# Electron–nucleus radiative terms of order $m\alpha^6$ and the leading logarithm of order $m\alpha^7$

## Result

In a light atom or ion, the one-loop electron–nucleus energy of order $m\alpha^6$ and the leading logarithm of order $m\alpha^7$ are expectation values of contact operators:

$$E_6=\alpha^4\pi Z^2\left(\frac{427}{96}-2\ln2\right)\rho_0 , \tag{1}$$

$$E_7=-\alpha^5Z^3L^2\rho_0 , \tag{2}$$

where

$$\rho_0=\sum_i\langle\delta^3(\mathbf r_i)\rangle ,\qquad L=\ln\left[(Z\alpha)^{-2}\right].$$

**Conventions.** Hartree atomic units are used. The electron rest energy is $mc^2=\alpha^{-2}$, the reduced Compton wavelength is $\alpha$, and order $m\alpha^k$ means $\alpha^{k-2}$ hartree. The nucleus is a fixed point charge with $Z\alpha\ll1$, and $V=-Z/r$. Expectation values refer to a normalised bound eigenfunction $\Psi$ of the nonrelativistic Coulomb Hamiltonian. Its spherically averaged electron density is $\rho(r)$, so $\rho(0)=\rho_0$.

Radiative corrections to the electron–electron interaction, two-loop terms and non-radiative terms lie outside the definition of $E_6$ and $E_7$. So do terms of order $m\alpha^7$ with fewer than two powers of $L$.

The hydrogenic coefficients are defined by the one-loop shift of an $nS$ level of a one-electron ion:

$$\Delta E_{nS}=\frac{\alpha^3Z^4}{\pi n^3}\left[A_{41}L+A_{40}+A_{50}Z\alpha+A_{62}(Z\alpha)^2L^2+\dots\right]. \tag{3}$$

**Premises.** Three results of one-loop quantum electrodynamics are taken as given.

1. Vacuum polarisation adds for each electron the Uehling potential
$$U(r)=-\frac{2\alpha Z}{3\pi r}\int_1^\infty w(t)\,e^{-2tr/\alpha}\,dt,\qquad w(t)=\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}.$$

2. The self-energy of order $m\alpha^6$ is given by the hard part (loop momenta of order $mc$) of the forward scattering amplitude with two Coulomb vertices, taken at zero electron momentum. Its hydrogenic coefficient is
$$A_{50}^{\rm SE}=\pi\left(\frac{139}{32}-2\ln2\right).$$

3. The double logarithm of the self-energy arises at distances $\alpha\ll r\ll1/Z$ from the effective operators
$$W_1=\frac43\alpha^3Z\,\ell\,\delta^3(\mathbf r),\qquad W_2=\frac{2\alpha^5}{3\pi}\,\ell\,(\nabla V)^2 .$$
Here $\ell(r)=2\ln(r/\alpha)$ is the logarithm of the ratio of $mc^2$ to the kinetic-energy scale $r^{-2}$. In $W_1$, the relativistic increment of the contact density from each interval of $\ln r$ is weighted with the $\ell$ of that interval.

## Problem 1. The density near the nucleus

Show that, for any number of electrons,

$$\rho(r)=\rho_0\left[1-2Zr+O(r^2)\right] \tag{4}$$

when $\rho_0\neq0$.

**Solution.** Hold the other electrons away from the nucleus and let one electron, at $\mathbf r$, approach it. By Kato's theorem the wave function has the form

$$\Psi=\Psi_0+a\,r+\mathbf B\cdot\mathbf r+O(r^2),$$

where $\Psi_0$, $a$ and $\mathbf B$ depend on the other coordinates. Since $\nabla^2r=2/r$, the kinetic energy produces the singular term $-a/r$. The nuclear attraction produces $-Z\Psi_0/r$, and the electron repulsion stays finite. The Schrödinger equation therefore requires $a=-Z\Psi_0$.

The term $\mathbf B\cdot\mathbf r$ drops out of the angular average of $|\Psi|^2$ at first order, which leaves $|\Psi_0|^2(1-2Zr)$. Integration over the other coordinates and summation over the electrons give (4). Through first order in $r$, the other electrons thus enter through the single number $\rho_0$.

## Problem 2. Vacuum polarisation

Show that the Uehling potential contributes $\tfrac{5\pi}{48}\alpha^4Z^2\rho_0$ at order $m\alpha^6$.

**Solution.** The range of $U$ is of order $\alpha$, so the expansion (4) may be inserted in the first-order shift:

$$\int U\rho\,d^3r=\rho_0\,(M_0-2ZM_1+\dots),\qquad M_k=\int r^kU\,d^3r .$$

The radial integration gives

$$M_k=-\frac{8\alpha Z}{3}\,(k+1)!\left(\frac\alpha2\right)^{k+2}J_k,\qquad J_k=\int_1^\infty\frac{w(t)}{t^{k+2}}\,dt .$$

Each further power of $r$ costs one power of $\alpha$. With $u=1/t$,

$$J_k=\int_0^1u^{k+1}\left(1+\frac{u^2}2\right)\sqrt{1-u^2}\,du ,$$

so that $J_0=\tfrac13+\tfrac1{15}=\tfrac25$ and $J_1=\tfrac{\pi}{16}+\tfrac{\pi}{64}=\tfrac{5\pi}{64}$. Hence $M_0=-\tfrac4{15}\alpha^3Z$ and $M_1=-\tfrac{5\pi}{96}\alpha^4Z$, and

$$\int U\rho\,d^3r=-\frac4{15}\alpha^3Z\rho_0+\frac{5\pi}{48}\alpha^4Z^2\rho_0+O(\alpha^5). \tag{5}$$

The first term has order $m\alpha^5$. The second is the required one.

## Problem 3. The hard self-energy

Convert premise 2 into an operator for any number of electrons and prove (1).

**Solution.** An amplitude taken at zero electron momentum is a constant in momentum space, and its Fourier transform is a potential $\kappa\,\delta^3(\mathbf r)$. The amplitude involves one electron and the nucleus. The constant $\kappa$ therefore depends on $Z$ and $\alpha$ but not on the bound state, and the shift of a many-electron state is $\kappa\rho_0$.

To fix $\kappa$, take a hydrogenic $nS$ state, for which $\rho_0=Z^3/(\pi n^3)$. Comparison with (3) gives

$$\kappa\,\frac{Z^3}{\pi n^3}=\frac{\alpha^4Z^5}{\pi n^3}A_{50}^{\rm SE},\qquad\text{so}\qquad\kappa=\alpha^4Z^2A_{50}^{\rm SE}.$$

The principal quantum number cancels, as the independence of the state requires. The same comparison applied to (5) gives $A_{50}^{\rm VP}=5\pi/48$. The sum is

$$A_{50}=\pi\left(\frac{139}{32}+\frac5{48}-2\ln2\right)=\pi\left(\frac{427}{96}-2\ln2\right),$$

and $E_6=\alpha^4Z^2A_{50}\,\rho_0$ is (1).

## Problem 4. The double logarithm

Prove (2) from premise 3, and show that $A_{62}=-1$.

**Solution.** Both operators lead to the integral

$$K=\int_\alpha^{1/Z}\ell(r)\,\frac{dr}{r}=\ln^2\frac1{Z\alpha}=\frac{L^2}{4}.$$

Multiplying either limit by a fixed factor changes $K$ by terms at most linear in $L$, so the coefficient of $L^2$ does not depend on that choice.

*The operator $W_1$.* Near a point nucleus the Dirac $s$-wave density varies as $r^{2\gamma-2}$, with $\gamma=\sqrt{1-(Z\alpha)^2}$. Relative to the Schrödinger density, to which it is matched at $r\sim1/Z$, it carries the factor

$$(Zr)^{2\gamma-2}=1+(Z\alpha)^2\ln\frac1{Zr}+\dots$$

Each interval $dr/r$ thus adds $(Z\alpha)^2\rho_0\,dr/r$ to the contact density. With the weight $\ell$, the contribution of $W_1$ is

$$\frac43\alpha^3Z\,(Z\alpha)^2\rho_0K=\frac13\alpha^5Z^3L^2\rho_0 .$$

*The operator $W_2$.* With $(\nabla V)^2=Z^2/r^4$ and the density (4), the contribution is

$$\frac83\alpha^5Z^2\rho_0\int_\alpha^{1/Z}\ell(r)\left[\frac1{r^2}-\frac{2Z}{r}+O(1)\right]dr .$$

The first term in the bracket integrates to $2/\alpha-Z(L+2)$. Its part $2/\alpha$ comes from the lower limit and gives an energy of order $\alpha^4Z^2\rho_0$. That energy belongs to the hard region, which premise 2 already counts in full. The remainder, like the integral of the bounded term, is at most linear in $L$. The cusp term gives

$$-\frac{16}3\alpha^5Z^3\rho_0K=-\frac43\alpha^5Z^3L^2\rho_0 .$$

The two coefficients add to $\tfrac13-\tfrac43=-1$, which proves (2). Inserting $\rho_0=Z^3/(\pi n^3)$ and comparing with (3) gives $A_{62}=-1$. Since $\rho_0$ cancels between (1) and (2), the ratio

$$\frac{E_7}{E_6}=-\frac{Z\alpha L^2}{A_{50}} \tag{6}$$

is the same for all states with $\rho_0\ne0$ at a given $Z$.

## Problem 5. Contact density of a two-electron ion

Treat the electron repulsion in first-order perturbation theory and show that the ground state $1s^2\,{}^1S$ has

$$\rho_0=\frac{2Z^3}{\pi}\left[1-\frac bZ+O(Z^{-2})\right],\qquad b=\frac{19}{16}-\frac34\ln2 . \tag{7}$$

**Solution.** In the scaled coordinates $\mathbf s=Z\mathbf r$ the Hamiltonian is

$$Z^2\left(\mathcal H_1+\mathcal H_2+\frac1{Zs_{12}}\right),\qquad\mathcal H=-\frac12\nabla^2-\frac1s .$$

The ground state of $\mathcal H$ is $\varphi=e^{-s}/\sqrt\pi$, with eigenvalue $-\tfrac12$. Write the spatial wave function as $\varphi(s_1)\varphi(s_2)+\Psi_1/Z$, with $\Psi_1$ orthogonal to the first term. The first-order change of the density involves the projection of $\Psi_1$ on $\varphi(s_2)$, which we denote by $f(s_1)\varphi(s_1)$. To this order

$$\rho_0=\frac{2Z^3}{\pi}\left[1+\frac{2f(0)}Z\right].$$

Projecting the first-order Schrödinger equation on $\varphi(s_2)$ gives

$$\left(\mathcal H+\tfrac12\right)f\varphi=\left(\tfrac58-v\right)\varphi,\qquad v(s)=\frac1s-e^{-2s}\left(1+\frac1s\right).$$

Here $v$ is the potential of the charge cloud $\varphi^2$, and $\tfrac58$ is its mean value in the state $\varphi$. The equation is equivalent to

$$\left(s^2e^{-2s}f'\right)'=2s^2e^{-2s}\left(v-\tfrac58\right),$$

whose solution regular at the origin has

$$f'=\frac58-\frac3{8s}-\frac3{16s^2}+e^{-2s}\left(\frac12+\frac3{4s}+\frac3{16s^2}\right).$$

Orthogonality requires $\int_0^\infty4s^2e^{-2s}f\,ds=0$. Integration by parts turns this into

$$f(0)=-\int_0^\infty e^{-2s}\left(1+2s+2s^2\right)f'\,ds .$$

In the last integral, the terms without negative powers of $s$ give $\tfrac{31}{32}$. Integrating the $s^{-2}$ terms by parts gives the boundary term $-\tfrac38$. What remains combines with the $s^{-1}$ terms into

$$-\frac38\int_0^\infty\frac{e^{-2s}-e^{-4s}}{s}\,ds=-\frac38\ln2 .$$

Thus $f(0)=-\tfrac{19}{32}+\tfrac38\ln2=-b/2$, which proves (7). Numerically, $b$ = 0.6676.

## Problem 6. The ionisation energy of Li⁺

Find the contributions of (1) and (2) to the ground-state ionisation energy $I=E(\mathrm{Li}^{2+})-E(\mathrm{Li}^{+})$. Use first the density (7). Then use a screened-charge model, defined by $\rho_0=2(Z-b/3)^3/\pi$, which agrees with (7) through first order in $1/Z$.

**Solution.** Both ions have $Z=3$, so the coefficients of $\rho_0$ in (1) and (2) are common to them. With $\Delta\rho=\rho_0(\mathrm{Li}^+)-\rho_0(\mathrm{Li}^{2+})$,

$$\delta I_6=-\alpha^4Z^2A_{50}\,\Delta\rho,\qquad\delta I_7=+\alpha^5Z^3L^2\,\Delta\rho .$$

The ion Li²⁺ has $\rho_0=Z^3/\pi$ = 8.594. The first-order density (7) therefore gives

$$\Delta\rho=\frac{Z^3}{\pi}\left(1-\frac{2b}{Z}\right).$$

The constants are $A_{50}$ = 9.618 and $L$ = 7.643. Energies are quoted as frequencies by dividing by Planck's constant $h$. Per atomic unit of contact density, $E_6/h$ is 1.615 GHz and $E_7/h$ is −0.2148 GHz.

| Quantity | First order in $1/Z$ | Screened-charge model |
|---|---|---|
| $\rho_0(\mathrm{Li}^+)$, atomic units | 13.36 | 13.64 |
| $\Delta\rho$, atomic units | 4.77 | 5.05 |
| $\delta I_6/h$, GHz | −7.70 | −8.15 |
| $\delta I_7/h$, GHz | 1.02 | 1.08 |
| $(\delta I_6+\delta I_7)/h$, GHz | −6.68 | −7.07 |

The two densities differ by $(2/\pi)(b^2Z/3-b^3/27)$, which is of the order left undetermined in (7). This difference makes the shifts of the screened-charge model larger in magnitude by 5.8 per cent.

Because $\Delta\rho$ is positive, $E_6$ raises the level of Li⁺ more than that of Li²⁺ and lowers the ionisation energy. By (6), the double logarithm cancels 13.3 per cent of this lowering with either density. Together the two terms change $I/h$ by −6.7 GHz with the first-order density and by −7.1 GHz in the screened-charge model.

The relative gap between the total shifts from the two densities closes quickly as $Z$ grows, as the plot of the same calculation for two-electron ions from $Z=2$ to $Z=10$ shows. It gives $\delta I_6$ and $\delta I_7$ for the first-order density and their sum for both densities, all divided by $hZ^5$. The double logarithm opposes $\delta I_6$ throughout, and by (6) the share that it cancels rises from 10.8 per cent at $Z=2$ to 20.8 per cent at $Z=10$.

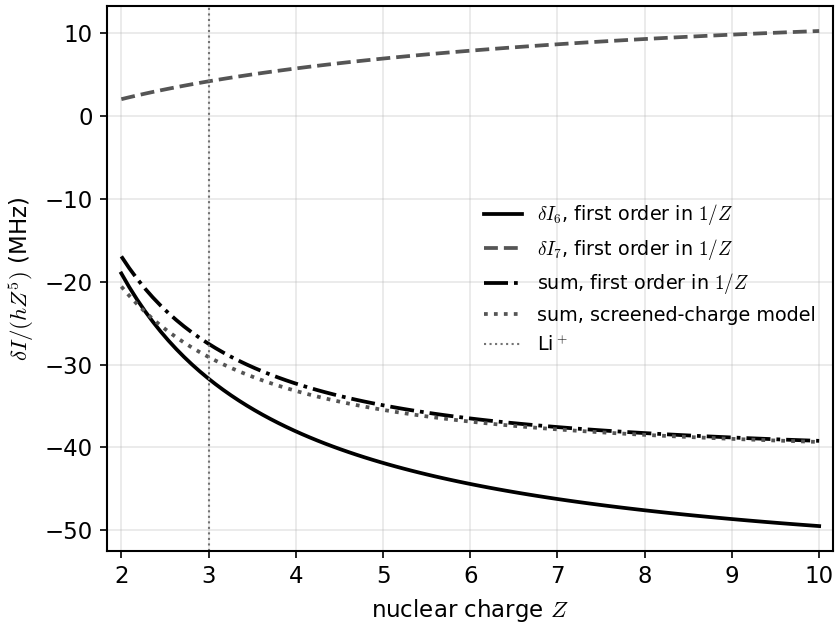

